# Solution key: closing the Al–AlCl₃–Al₂O₃ enthalpy cycle

## Problem

Three reaction enthalpies link solid aluminium, gaseous monomeric AlCl₃ and solid Al₂O₃. The readings below are made up for this exercise and rounded to the nearest 0.1 kJ/mol. They refer to 800 K and to standard states at 1 bar, with the gases treated as ideal.

| Reading | Reaction as measured | Enthalpy $q_i$ (kJ/mol) | Standard error $u_i$ (kJ/mol) |
|---|---|---:|---:|
| 1 | Al(s) + 3/2 Cl₂(g) → AlCl₃(g) | −583.1 | 1.5 |
| 2 | 2 AlCl₃(g) + 3/2 O₂(g) → Al₂O₃(s) + 3 Cl₂(g) | −512.3 | 4.0 |
| 3 | 4/3 Al(s) + O₂(g) → 2/3 Al₂O₃(s) | −1116.2 | 0.8 |

Each enthalpy is per mole of reaction as written. The measurement errors are independent and have zero mean, and the quoted standard errors are taken as their known standard deviations.

The unknown parameters are the standard enthalpies of formation $h_A$ of AlCl₃(g) and $h_O$ of Al₂O₃(s), both at 800 K. The reference states of the elements are Al(s), Cl₂(g) and O₂(g).

- **(a)** Convert the readings into legs of one closed cycle and find the misclosure.
- **(b)** Derive the least-squares correction of each leg.
- **(c)** Derive the variances and covariances of the adjusted legs.
- **(d)** Infer $h_A$ and $h_O$, with their standard errors and correlation.
- **(e)** Test the misclosure, and find how a faulty reading and the rounding carry through.
- **(f)** Find how the equilibrium constant for chlorination of the oxide changes from 800 K to 850 K, with its standard error.

## Solution

### (a) The closed cycle

Multiply reaction 1 by 2, keep reaction 2, and multiply reaction 3 by −3/2. The negative factor reverses reaction 3. The legs are then

1. 2 Al(s) + 3 Cl₂(g) → 2 AlCl₃(g)
2. 2 AlCl₃(g) + 3/2 O₂(g) → Al₂O₃(s) + 3 Cl₂(g)
3. Al₂O₃(s) → 2 Al(s) + 3/2 O₂(g)

Every species produced in one leg is consumed in another in the same amount. The legs therefore add to no net reaction. Enthalpy is a state function, so the true leg enthalpies $H_i$ satisfy

$$H_1+H_2+H_3=0 .$$

The multipliers $a=(2,\,1,\,-3/2)$ act on the readings and on their errors:

$$x_i=a_iq_i,\qquad s_i=|a_i|u_i .$$

A variance is thus multiplied by $a_i^2$, and reversing a reaction leaves its variance unchanged.

| Leg | $x_i$ (kJ/mol) | $s_i$ (kJ/mol) |
|---|---:|---:|
| 1 | -1166.2 | 3.0 |
| 2 | -512.3 | 4.0 |
| 3 | 1674.3 | 1.2 |

Define the misclosure as $d=x_1+x_2+x_3$. Its value is -4.2 kJ/mol.

### (b) Least-squares corrections

Let $\hat H_i=x_i+c_i$ be the adjusted enthalpies. Closure requires $\sum_i c_i=-d$. Under this condition, minimise

$$\Phi=\sum_i\frac{c_i^2}{s_i^2}.$$

With a Lagrange multiplier $\lambda$, stationarity of $\Phi+2\lambda\left(\sum_i c_i+d\right)$ gives

$$\frac{2c_i}{s_i^2}+2\lambda=0,\qquad c_i=-\lambda s_i^2 .$$

Summing over the legs and using closure gives $\lambda=d/S$, where $S=\sum_j s_j^2$. Hence

$$\boxed{c_i=-w_i d,\qquad w_i=\frac{s_i^2}{S}}$$

The shares $w_i$ add to 1.

To prove that this point is the minimum, write any other admissible set of corrections as $c_i=-w_id+g_i$, with $\sum_i g_i=0$. Since $w_i/s_i^2=1/S$,

$$\Phi=\frac{d^2}{S}-\frac{2d}{S}\sum_i g_i+\sum_i\frac{g_i^2}{s_i^2}
=\frac{d^2}{S}+\sum_i\frac{g_i^2}{s_i^2}.$$

The last sum is positive unless every $g_i$ vanishes. The minimum is therefore unique, and its value is $d^2/S$.

| Leg | Share $w_i$ | Correction $c_i$ (kJ/mol) | Adjusted $\hat H_i$ (kJ/mol) |
|---|---:|---:|---:|
| 1 | 0.340 | 1.43 | -1164.77 |
| 2 | 0.605 | 2.54 | -509.76 |
| 3 | 0.054 | 0.23 | 1674.53 |

The corrections are in proportion to the variances, not to the standard errors or to the sizes of the enthalpies.

### (c) Errors of the adjusted legs

Insert $d=\sum_jx_j$ into the result of (b):

$$\hat H_i=\sum_j(\delta_{ij}-w_i)x_j .$$

The errors of the $x_j$ have zero mean and the true enthalpies close, so the mean of $d$ is zero and the mean of $\hat H_i$ is $H_i$. For independent errors, the covariance of two adjusted legs is

$$C_{ij}=\sum_k(\delta_{ik}-w_i)(\delta_{jk}-w_j)s_k^2 .$$

Multiplying out gives

$$C_{ij}=\delta_{ij}s_i^2-w_js_i^2-w_is_j^2+w_iw_jS .$$

Each of the last three terms has magnitude $s_i^2s_j^2/S$. Two are negative and one is positive, so

$$\boxed{C_{ij}=\delta_{ij}s_i^2-\frac{s_i^2s_j^2}{S}}$$

The diagonal terms are the adjusted variances:

$$V_i=C_{ii}=s_i^2\left(1-\frac{s_i^2}{S}\right).$$

Different legs are negatively correlated after adjustment, although the measurements were independent. The sum of $C_{ij}$ over $j$ is zero, as closure demands.

The same variance follows from combining two routes to one leg. The direct route gives $x_i$ with variance $s_i^2$. The indirect route gives $-\sum_{j\ne i}x_j$ with variance $S-s_i^2$. The two are independent, and their inverse-variance mean is

$$\frac{(S-s_i^2)x_i-s_i^2(d-x_i)}{S}=x_i-\frac{s_i^2}{S}d=\hat H_i .$$

Its inverse variance is

$$\frac1{V_i}=\frac1{s_i^2}+\frac1{S-s_i^2},$$

which agrees with the boxed formula.

| Leg | Standard error before (kJ/mol) | Standard error after (kJ/mol) |
|---|---:|---:|
| 1 | 3.00 | 2.44 |
| 2 | 4.00 | 2.51 |
| 3 | 1.20 | 1.17 |

The ratio of the standard error after adjustment to that before is $\sqrt{1-w_i}$. The leg with the largest variance therefore gains the largest fractional reduction.

The adjusted standard error of leg 2 follows the direct route while $s_2$ is small, and levels off towards the indirect route's 3.23 kJ/mol when $s_2$ is large. It lies below both routes throughout. The plot shows $\sqrt{V_2}$ against $s_2$, with $s_1$ = 3.0 kJ/mol and $s_3$ = 1.2 kJ/mol held fixed.

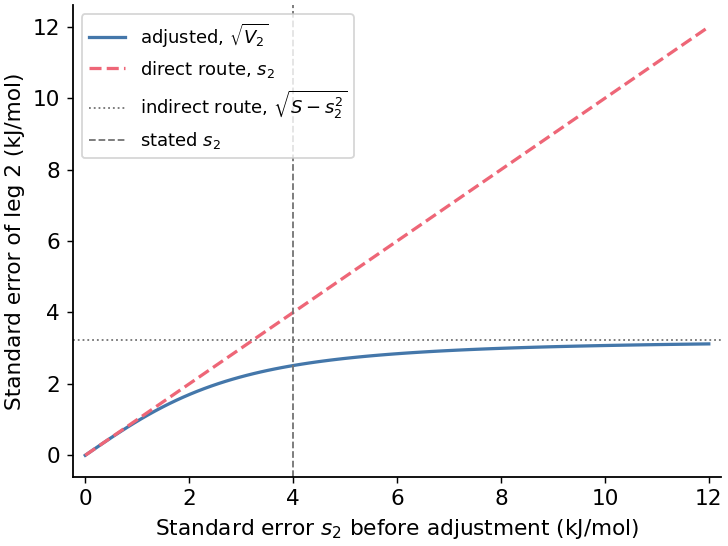

### (d) Enthalpies of formation

The elements in their reference states have zero enthalpy of formation, so

$$H_1=2h_A,\qquad H_2=h_O-2h_A,\qquad H_3=-h_O .$$

These three expressions add to zero for every choice of $h_A$ and $h_O$. Conversely, each closed triple $(H_1,H_2,H_3)$ fixes one pair $(h_A,h_O)$. Fitting the two parameters to three legs is therefore the same minimisation as in (b), and

$$\hat h_A=\frac{\hat H_1}{2},\qquad \hat h_O=-\hat H_3 .$$

The covariance matrix from (c) gives

$$\operatorname{var}\hat h_A=\frac{V_1}{4},\qquad
\operatorname{var}\hat h_O=V_3,\qquad
\operatorname{cov}(\hat h_A,\hat h_O)=-\frac{C_{13}}{2}=\frac{s_1^2s_3^2}{2S}.$$

The inferred parameters are:

- **AlCl₃(g):** $\hat h_A$ = -582.4 kJ/mol, with standard error 1.2 kJ/mol.
- **Al₂O₃(s):** $\hat h_O$ = -1674.5 kJ/mol, with standard error 1.2 kJ/mol.
- **Correlation coefficient:** 0.17.

These values belong to the made-up data set.

The covariance is needed when the two parameters are used together. Chlorination of the oxide,

$$\mathrm{Al_2O_3(s)+3\,Cl_2(g)\rightarrow 2\,AlCl_3(g)+\tfrac32\,O_2(g)},$$

is the reverse of leg 2. Its adjusted enthalpy is

$$\Delta H_c=2\hat h_A-\hat h_O=-\hat H_2 ,$$

or 509.8 kJ/mol. Its variance is

$$\operatorname{var}\Delta H_c=4\operatorname{var}\hat h_A+\operatorname{var}\hat h_O-4\operatorname{cov}(\hat h_A,\hat h_O)=V_2 .$$

The standard error is 2.51 kJ/mol. Dropping the covariance would give 2.70 kJ/mol, an overestimate because the covariance is positive.

### (e) Consistency, faulty readings and rounding

**Size of the misclosure.** The independent leg errors give $d$ a variance $S$. Its standard deviation is 5.14 kJ/mol, and the standardised misclosure $d/\sqrt S$ is -0.82.

Assume now that the errors are normally distributed. The probability of a misclosure at least as large in magnitude is

$$P=\operatorname{erfc}\left(\frac{|d|}{\sqrt{2S}}\right),$$

which equals 0.41. This exceeds a chosen significance level of 5 per cent, so the test does not reject the stated errors at that level.

**Which leg is at fault?** The correction $c_i=-w_id$ has standard deviation $w_i\sqrt S$. Its standardised value is

$$\frac{c_i}{w_i\sqrt S}=-\frac d{\sqrt S},$$

the same for every leg. The standardised corrections of one cycle therefore cannot identify a faulty leg. The largest correction marks the largest stated variance.

**Effect of a faulty leg.** Let leg 2 contain an additional fixed error $b$. The coefficients $\delta_{ij}-w_i$ from (c) give the shifts

$$\delta\hat h_A=-\frac{w_1b}{2},\qquad
\delta\hat h_O=w_3b,\qquad
\delta(\Delta H_c)=-(1-w_2)b .$$

For each kJ/mol of $b$, the chlorination enthalpy moves by -0.395 kJ/mol. Adjustment spreads a fixed error over the cycle and does not remove it.

**Effect of rounding.** Let $r$ be half the rounding step, here 0.05 kJ/mol, and let $\epsilon_i$ be the rounding error of $q_i$, with $|\epsilon_i|\le r$. Substituting $\delta x_i=a_i\epsilon_i$ gives

$$\delta\hat h_A=(1-w_1)\epsilon_1-\frac{w_1}{2}\epsilon_2+\frac{3w_1}{4}\epsilon_3 ,$$

$$\delta\hat h_O=2w_3\epsilon_1+w_3\epsilon_2+\frac32(1-w_3)\epsilon_3 ,$$

$$\delta(\Delta H_c)=2w_2\epsilon_1-(1-w_2)\epsilon_2-\frac{3w_2}{2}\epsilon_3 .$$

Each shift is largest when all its terms have the same sign. The bounds are therefore

$$|\delta\hat h_A|\le r\left(1+\frac{w_1}{4}\right),\quad
|\delta\hat h_O|\le \frac{3r}{2}(1+w_3),\quad
|\delta(\Delta H_c)|\le r\left(1+\frac{5w_2}{2}\right).$$

In the same order they are 0.054, 0.079 and 0.126 kJ/mol. Each is less than one tenth of the corresponding standard error.

**Effect of misjudged standard errors.** If every $s_i$ is multiplied by the same factor $k$, the shares $w_i$ do not change. The inferred enthalpies stay the same and their standard errors are multiplied by $k$. If the ratios of the $s_i$ change, at least two shares change, because the shares add to 1. Since $\hat H_i=x_i-w_id$, an adjusted leg moves if its share changes and $d\ne0$.

### (f) Temperature dependence of oxide chlorination

Take the solid oxide as pure, with unit activity. For ideal gases and standard pressure $p^\circ$, the equilibrium constant is

$$K=\frac{(p_{\mathrm{AlCl_3}}/p^\circ)^2(p_{\mathrm{O_2}}/p^\circ)^{3/2}}{(p_{\mathrm{Cl_2}}/p^\circ)^3}.$$

The van 't Hoff equation is

$$\frac{d\ln K}{dT}=\frac{\Delta H_c}{RT^2}.$$

Assume that $\Delta H_c$ is constant from $T_1$ = 800 K to $T_2$ = 850 K. Integration gives

$$\ln\frac{K(T_2)}{K(T_1)}=\frac{\Delta H_c}{R}\left(\frac1{T_1}-\frac1{T_2}\right).$$

The logarithm is 4.508, so $K$ rises by a factor of 90.7. The expression is linear in $\Delta H_c$, and its standard error is

$$\sigma_{\ln}=\frac{\sqrt{V_2}}{R}\left(\frac1{T_1}-\frac1{T_2}\right).$$

This is 0.022. The unadjusted leg 2 would give a standard error of 0.035. The ratio of the two is $\sqrt{1-w_2}$, or 0.628: closing the cycle narrows the predicted temperature dependence by the same factor as the reaction enthalpy.